## Appendix: Finite evaporation rate in stepped-source predeposition

### The result and its premises

Gallium enters a semiconductor from a vapour source. The source is then removed and the surface faces vacuum, so that gallium diffuses out again. The semiconductor fills $x\ge 0$, diffusion is one-dimensional, and the diffusivity does not depend on concentration. Each stage is described by its budget $B=\int D\,dt$, which has the dimension of an area. With $b$ the budget spent so far in the second stage, the concentration obeys

$$\frac{\partial C}{\partial b}=\frac{\partial^2 C}{\partial x^2}.$$

If the surface is held at $C_1$ for budget $B_1$ and then at $C_2$ for budget $B_2$, an initially undoped semiconductor ends with

$$C=C_1\,\mathrm{erfc}\frac{x}{2\sqrt{B_1+B_2}}+(C_2-C_1)\,\mathrm{erfc}\frac{x}{2\sqrt{B_2}} .$$

Since $\int_0^\infty \mathrm{erfc}(x/2\sqrt B)\,dx=2\sqrt{B/\pi}$, the dose is

$$Q=\frac{2}{\sqrt\pi}\left[C_1\sqrt{B_1+B_2}+(C_2-C_1)\sqrt{B_2}\right].$$

For vacuum out-diffusion $C_2=0$. The profile and dose are then called $C^{(0)}$ and $Q_0$:

$$Q_0=\frac{2C_1}{\sqrt\pi}\left(\sqrt{B_1+B_2}-\sqrt{B_2}\right).$$

The assumption examined here is that vacuum holds the surface concentration at zero. The first stage keeps its fixed surface concentration $C_1$.

### Where the assumption enters

The term $-C_1\,\mathrm{erfc}(x/2\sqrt{b})$ is the response to a surface concentration that drops by $C_1$ at $b=0$ and stays there. It is the place where the zero surface value is used. The gradient of the whole ideal profile at the surface is

$$g(b)=\left.\frac{\partial C^{(0)}}{\partial x}\right|_{x=0}=\frac{C_1}{\sqrt\pi}\left(\frac{1}{\sqrt b}-\frac{1}{\sqrt{B_1+b}}\right),$$

and the outward flux $Dg$ grows without bound as $b\to0$.

Now let gallium leave the surface by first-order evaporation, with outward flux $k\,C(0)$ and no return from the vacuum. The rate coefficient $k$ has the dimension of a velocity. Equating this flux to the diffusive supply $D\,\partial C/\partial x$ at $x=0$ gives

$$\left.\frac{\partial C}{\partial x}\right|_{x=0}=\frac{C(0)}{\ell},\qquad \ell=\frac{D}{k},$$

where $D$ and $k$ are constant during the second stage. The tangent to the profile at the surface reaches zero at $x=-\ell$, outside the semiconductor. Zero surface concentration is the limit $\ell\to0$.

By the maximum principle $C(0)$ cannot exceed $C_1$, so the evaporative flux cannot exceed $kC_1$. The unbounded initial flux is therefore what the finite rate removes. The first term of $Dg$ equals the ceiling $kC_1$ at $b=\ell^2/\pi$, which sets the budget scale of the initial mismatch.

### The retained dose at finite $\ell$

Let $\varphi(x,b)$ be the bounded solution of the diffusion equation with $\varphi(x,0)=1$ and $\partial\varphi/\partial x=\varphi/\ell$ at $x=0$. For $0<s<B_2$,

$$\frac{d}{ds}\int_0^\infty C(x,s)\,\varphi(x,B_2-s)\,dx
=\left[\frac{\partial C}{\partial x}\varphi-C\frac{\partial\varphi}{\partial x}\right]_0^\infty=0 .$$

The bracket vanishes at infinity because $C$ and its gradient do. It vanishes at $x=0$ because both functions obey the same boundary condition. Comparing $s=0$ with $s=B_2$ gives the dose left after the second stage:

$$Q=C_1\int_0^\infty \mathrm{erfc}\frac{x}{2\sqrt{B_1}}\;\varphi(x,B_2)\,dx .$$

Thus $\varphi(x,B_2)$ is the fraction retained from gallium that starts the second stage at depth $x$.

To find it, form $\psi=\varphi-\ell\,\partial\varphi/\partial x$. This combination obeys the diffusion equation, starts at 1 and vanishes at the surface, so $\psi=f$ with

$$f(x)=\mathrm{erf}\frac{x}{2\sqrt{b}} .$$

The bounded solution of $\varphi-\ell\,\partial\varphi/\partial x=f$ is

$$\varphi(x,b)=\int_0^\infty e^{-z}f(x+\ell z)\,dz .$$

A finite evaporation rate therefore acts as if each starting depth were increased by $\ell z$, averaged with weight $e^{-z}$. One integration by parts and completion of the square give

$$\varphi=\mathrm{erf}\frac{x}{2\sqrt b}+e^{x/\ell+b/\ell^2}\,\mathrm{erfc}\left(\frac{x}{2\sqrt b}+\frac{\sqrt b}{\ell}\right).$$

The first term reproduces $Q_0$. The second gives the whole dose correction $\Delta Q=Q-Q_0$, which is positive.

### The first correction to the dose

Two integrations by parts in the average over $z$ yield

$$\varphi=f+\ell f'+\ell^2\int_0^\infty e^{-z}f''(x+\ell z)\,dz,\qquad f'=\frac{e^{-x^2/4b}}{\sqrt{\pi b}} .$$

The term linear in $\ell$ contributes

$$\Delta Q_1=\ell C_1\int_0^\infty \mathrm{erfc}\frac{x}{2\sqrt{B_1}}\,\frac{e^{-x^2/4B_2}}{\sqrt{\pi B_2}}\,dx .$$

Write the complementary error function as $\int_x^\infty e^{-y^2/4B_1}\,dy/\sqrt{\pi B_1}$, and set $x=2\sqrt{B_2}\,X$ and $y=2\sqrt{B_1}\,Y$. The integral becomes

$$\frac4\pi\iint_{Y\sqrt{B_1}>X\sqrt{B_2}}e^{-X^2-Y^2}\,dX\,dY,\qquad X,Y>0 .$$

The region is a wedge next to the $Y$ axis with opening angle $\theta$, where $\tan\theta=\sqrt{B_1/B_2}$. The radial integral is $\int_0^\infty re^{-r^2}dr=1/2$. Hence

$$\boxed{\Delta Q_1=\frac{2}{\pi}\,\ell\,C_1\arctan\sqrt{\frac{B_1}{B_2}}}$$

The remainder can be bounded. For $x>0$ the second derivative $f''=-x\,e^{-x^2/4b}/(2b\sqrt{\pi b})$ is negative, so $\Delta Q<\Delta Q_1$. Its magnitude is largest at $x=\sqrt{2b}$, where it equals $e^{-1/2}/(\sqrt{2\pi}\,b)$. Multiplying this value by $\ell^2$ and by the dose $2C_1\sqrt{B_1/\pi}$ present at the start of the second stage gives

$$0<\Delta Q_1-\Delta Q<\frac{\sqrt2}{\pi\sqrt e}\,\frac{\ell^2C_1\sqrt{B_1}}{B_2}.$$

At fixed $B_1$ and $B_2$ the error of the first correction is thus at most of order $\ell^2$.

### The first correction to the profile

The same combination works for the concentration. The function $W=C-\ell\,\partial C/\partial x$ vanishes at the surface and starts from the first-stage profile minus $\ell$ times its gradient. Thus $W=C^{(0)}-\ell v$, where $v$ vanishes at the surface and starts from $-C_1e^{-x^2/4B_1}/\sqrt{\pi B_1}$. Odd reflection of this Gaussian about $x=0$ gives

$$v=-C_1\frac{e^{-x^2/4(B_1+b)}}{\sqrt{\pi(B_1+b)}}\,\mathrm{erf}\,\eta,\qquad
\eta=\frac{x}{2}\sqrt{\frac{B_1}{b(B_1+b)}} .$$

Inverting $W=C-\ell\,\partial C/\partial x$ to first order gives $C=C^{(0)}+\ell u$ with $u=\partial C^{(0)}/\partial x-v$, or

$$u=C_1\left[\frac{e^{-x^2/4b}}{\sqrt{\pi b}}-\frac{e^{-x^2/4(B_1+b)}}{\sqrt{\pi(B_1+b)}}\,\mathrm{erfc}\,\eta\right].$$

At the surface $u=g$, so the first-order surface concentration is $\ell g$. The slope of the correction there is

$$\left.\frac{\partial u}{\partial x}\right|_{x=0}=\frac{C_1}{\pi}\frac{\sqrt{B_1}}{(B_1+b)\sqrt b}>0 .$$

The correction therefore rises from the surface inwards. To first order in $\ell$ at fixed $b>0$, the positive slope also increases the outward flux above its ideal value. The finite rate keeps gallium back at the start of the second stage, and part of that gallium leaves later. This is why $\Delta Q_1$ starts from $\ell C_1$ in the formal limit $B_2\to0$ and falls as $B_2$ grows.

### Size in a gallium out-diffusion step

Take a model semiconductor with an assumed surface concentration $C_1=$ 10¹⁹ cm$^{-3}$ during the vapour stage. Both stages run at one temperature with an assumed gallium diffusivity $D=$ 10⁻¹² cm$^2$ s$^{-1}$. The assumed evaporation coefficient is $k=$ 2 × 10⁻⁷ cm s$^{-1}$. The vapour stage lasts 3600 s and the vacuum stage 1200 s. All results below belong to this model.

The lengths that enter are $\ell=$ 50 nm, $\sqrt{B_1}=$ 600 nm and $\sqrt{B_2}=$ 346 nm. The mismatch scale $b=\ell^2/\pi$ corresponds to a time of 7.96 s.

With zero surface concentration the retained dose is $Q_0=$ 3.91 × 10¹⁴ cm$^{-2}$. The first correction adds $\Delta Q_1=$ 3.33 × 10¹³ cm$^{-2}$, which is 8.53 % of $Q_0$. Integrating the closed form of $\varphi$ numerically gives the full correction $\Delta Q=$ 3.12 × 10¹³ cm$^{-2}$. The first correction exceeds it by 2.14 × 10¹² cm$^{-2}$, within the bound of 3.41 × 10¹² cm$^{-2}$.

The correction weighs more heavily on the amount removed. The ideal calculation removes 2.86 × 10¹⁴ cm$^{-2}$ in the vacuum stage, and the first correction lowers this loss by 11.6 %.

In the profile, the surface concentration changes from zero to $\ell g=$ 4.07 × 10¹⁷ cm$^{-3}$ to first order. At a depth of 200 nm the ideal concentration is 1.55 × 10¹⁸ cm$^{-3}$ and the first correction adds 4.61 × 10¹⁷ cm$^{-3}$. The addition at this depth is larger than at the surface, in line with the positive slope of $u$.

Changing the duration of the vacuum stage alone gives the following doses.

| Vacuum stage (s) | $Q_0$ (cm$^{-2}$) | $\Delta Q_1$ (cm$^{-2}$) | $\Delta Q$ (cm$^{-2}$) | $\Delta Q_1/Q_0$ (%) |
|---|---|---|---|---|
| 300 | 5.09 × 10¹⁴ | 4.11 × 10¹³ | 3.51 × 10¹³ | 8.06 |
| 1200 | 3.91 × 10¹⁴ | 3.33 × 10¹³ | 3.12 × 10¹³ | 8.53 |
| 4800 | 2.52 × 10¹⁴ | 2.27 × 10¹³ | 2.22 × 10¹³ | 9.00 |

### Why a longer vacuum stage does not remove the correction

The last column follows from the angle $\theta$. Since $\sqrt{B_2}=\sqrt{B_1}\cot\theta$ and $\sqrt{B_1+B_2}=\sqrt{B_1}/\sin\theta$, the ideal dose is

$$Q_0=2C_1\sqrt{\frac{B_1}{\pi}}\,\tan\frac{\theta}{2},$$

and therefore

$$\frac{\Delta Q_1}{Q_0}=\frac{\ell}{\sqrt{\pi B_1}}\,\frac{\theta}{\tan(\theta/2)} .$$

The tangent is convex between 0 and $\pi/2$ and vanishes at 0, so $\tan(\theta/2)/\theta$ increases with $\theta$. As $\theta$ runs from $\pi/2$ (short vacuum stage) to 0 (long vacuum stage), the relative correction rises between the limits

$$\frac{\sqrt\pi}{2}\frac{\ell}{\sqrt{B_1}}<\frac{\Delta Q_1}{Q_0}<\frac{2}{\sqrt\pi}\frac{\ell}{\sqrt{B_1}} .$$

For the model these limits are 7.39 % and 9.40 %. The scale of the relative dose correction is thus set by the diffusion length of the vapour stage. A longer vacuum stage lowers $\Delta Q_1$, but it lowers $Q_0$ by a larger factor. The remainder bound, in contrast, contains $1/B_2$, so a short vacuum stage loosens the control over the first correction.

The duration of the vacuum stage is varied in the plot of $\Delta Q_1/Q_0$ and $\Delta Q/Q_0$, with the vapour stage held at 3600 s, $D=$ 10⁻¹² cm$^2$ s$^{-1}$ and $k=$ 2 × 10⁻⁷ cm s$^{-1}$. The first correction stays between its two limits, marked by horizontal lines. The full correction lies well below it for short vacuum stages and approaches it as the stage lengthens.

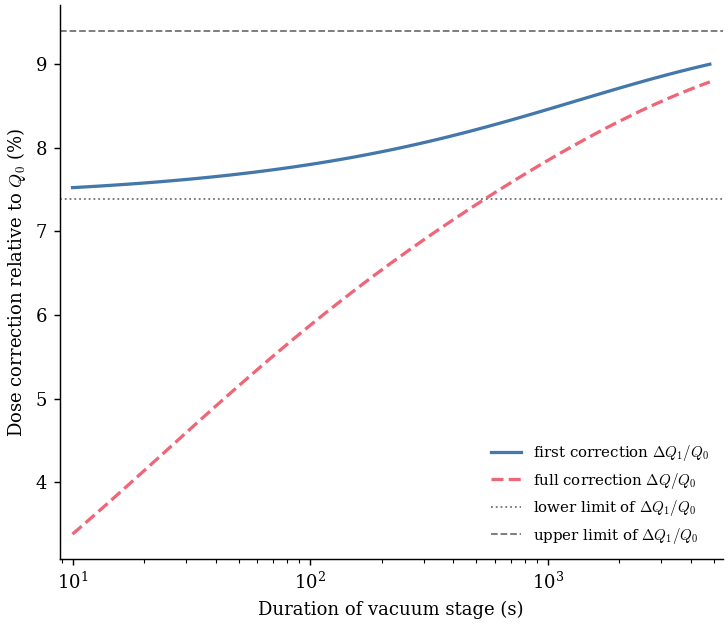

Because $\Delta Q<\Delta Q_1$ for every $\ell>0$, the upper limit also covers the full correction. The relative dose error of the zero-concentration assumption stays below a chosen $\varepsilon$ for every $B_2$ if

$$k\ge\frac{2D}{\varepsilon\sqrt{\pi B_1}} .$$

For $\varepsilon=$ 1 % the threshold in this sufficient condition is, for the model, 1.88 × 10⁻⁶ cm s$^{-1}$, which is larger than the assumed coefficient.

### A nonzero second concentration

If the second stage exchanges gallium with a vapour that corresponds to $C_2$, the outward flux becomes $k[C(0)-C_2]$. By linearity the profile gains the term $C_2(1-\varphi)$. Its dose correction to first order is $-\ell C_2\int_0^\infty f'\,dx=-\ell C_2$, so that

$$\Delta Q_1=\ell\left(\frac{2}{\pi}C_1\arctan\sqrt{\frac{B_1}{B_2}}-C_2\right).$$

The correction is positive for out-diffusion into vacuum. It changes sign at $C_2=(2\theta/\pi)C_1$, where the early retention of gallium and the slower supply from the vapour cancel in the dose to first order in $\ell$.